\section*{Transition pressure of a two-phase model semiconductor}

\textbf{Problem.} A model semiconductor has a phase 1 and a denser phase 2. All energies and volumes are per atom, at $T=0$ and under hydrostatic pressure $P$. Each phase has a bulk modulus linear in pressure, $B_i(P)=B_{0i}+B_i'P$. The energy minimum $E_{0i}$ lies at volume $V_{0i}$, where $P=0$. Assumed parameters:

\begin{center}
\begin{tabular}{lccc}
phase & $V_{0i}$ (\AA$^3$) & $B_{0i}$ (GPa) & $B_i'$ \\ \hline
1 & 20 & 100 & 4 \\
2 & 15.5 & 120 & 4.5
\end{tabular}
\end{center}

The assumed energy difference is $\Delta=E_{02}-E_{01}=0.25$ eV.

(a) Find the transition pressure $P_t$ between 0 and $P_m=20$ GPa.
(b) Verify the common tangent.
(c) Find the shift of $P_t$ if $E_2-E_1$ is raised by $d=10$ meV at all volumes.

\textbf{Solution.}

\emph{Enthalpy.} Integrating $-V\,dP/dV=B_0+B'P$ from $V_0$ at $P=0$ gives
\begin{equation}
V_i(P)=V_{0i}\left(1+\frac{B_i'P}{B_{0i}}\right)^{-1/B_i'} .
\end{equation}
With $H=E+PV$ and $dE=-P\,dV$, $dH/dP=V$. Since $H_i(0)=E_{0i}$, integration for $B_i'\neq1$ gives
\begin{equation}
H_i(P)=E_{0i}+\frac{B_{0i}V_{0i}}{B_i'-1}\left[\left(1+\frac{B_i'P}{B_{0i}}\right)^{(B_i'-1)/B_i'}-1\right].
\end{equation}

\emph{(a) Crossing.} Let $G=H_2-H_1$, so $dG/dP=V_2-V_1$. Both volumes fall with pressure. Hence on $0\le P\le P_m$
\begin{equation}
V_1(P)\ge V_1(P_m)=17.27\ \text{\AA}^3>V_{02}\ge V_2(P),
\end{equation}
and $G$ decreases strictly. Its end values are $G(0)=\Delta>0$ and $G(P_m)=-0.246$ eV $<0$, so there is one root:
\begin{equation}
P_t=9.507\ \text{GPa}.
\end{equation}
Phase 1 has the lower enthalpy below $P_t$, phase 2 above it, within this interval.

\emph{(b) Common tangent.} Because $dE_i/dV=-P$, the tangent to $E_i(V)$ at $V_i(P)$ is
\begin{equation}
y_i(V)=E_i(V_i)-P(V-V_i)=H_i(P)-PV .
\end{equation}
At equal $P$ the two tangents are parallel, with intercepts $H_i$ at $V=0$. They coincide if and only if $H_1=H_2$. Then $E_1+P_tV_1=E_2+P_tV_2$, and
\begin{equation}
P_t=-\frac{E_2(V_2)-E_1(V_1)}{V_2-V_1}.
\end{equation}
At $P_t$, using $E_i=H_i-P_tV_i$:

\begin{center}
\begin{tabular}{lccc}
phase & $V_i$ (\AA$^3$) & $H_i-E_{01}$ (eV) & $E_i-E_{01}$ (eV) \\ \hline
1 & 18.452 & 1.1377 & 0.0429 \\
2 & 14.485 & 1.1377 & 0.2783
\end{tabular}
\end{center}

With $1\ \text{eV}/\text{\AA}^3=160.22$ GPa,
\begin{equation}
-\frac{0.2354\ \text{eV}}{-3.967\ \text{\AA}^3}
=0.05934\ \text{eV}/\text{\AA}^3=9.507\ \text{GPa}.
\end{equation}

Where does a single straight line touch both energy curves? The plot shows $E_i(V)-E_{01}$ for the assumed parameters of the two phases, with $\Delta=0.25$ eV, and the line of slope $-P_t$. The line touches the curve of phase 2 at 14.48 \AA$^3$ and that of phase 1 at 18.45 \AA$^3$, and elsewhere it runs below both.

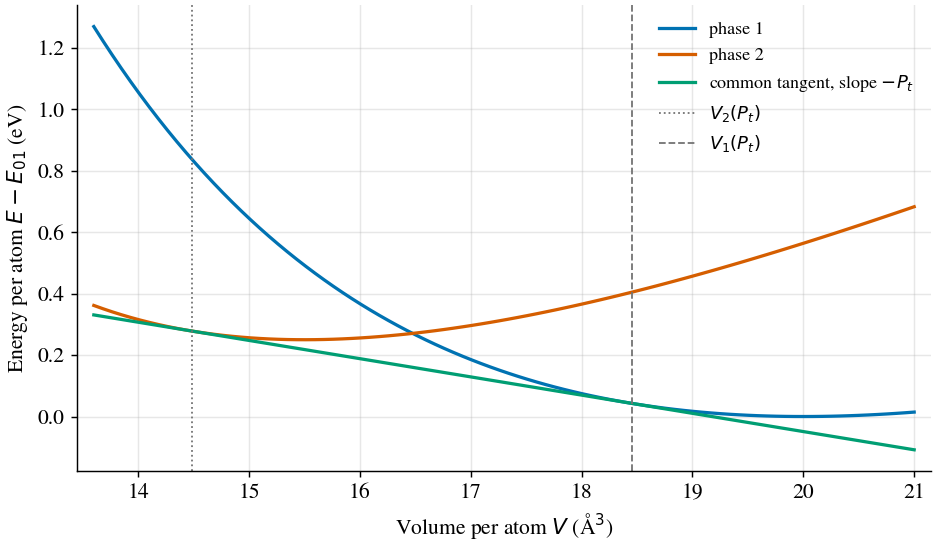

\emph{(c) Energy error.} The new crossing obeys $G(P_t+\delta P)+d=0$. To first order in $d$, with $G(P_t)=0$,
\begin{equation}
\delta P=-\frac{d}{V_2-V_1}=\frac{d}{|V_2-V_1|}=0.404\ \text{GPa},
\end{equation}
with both volumes taken at $P_t$. The sign is positive because $V_2<V_1$. Solving $G(P)+d=0$ without the expansion gives a shift of 0.405 GPa.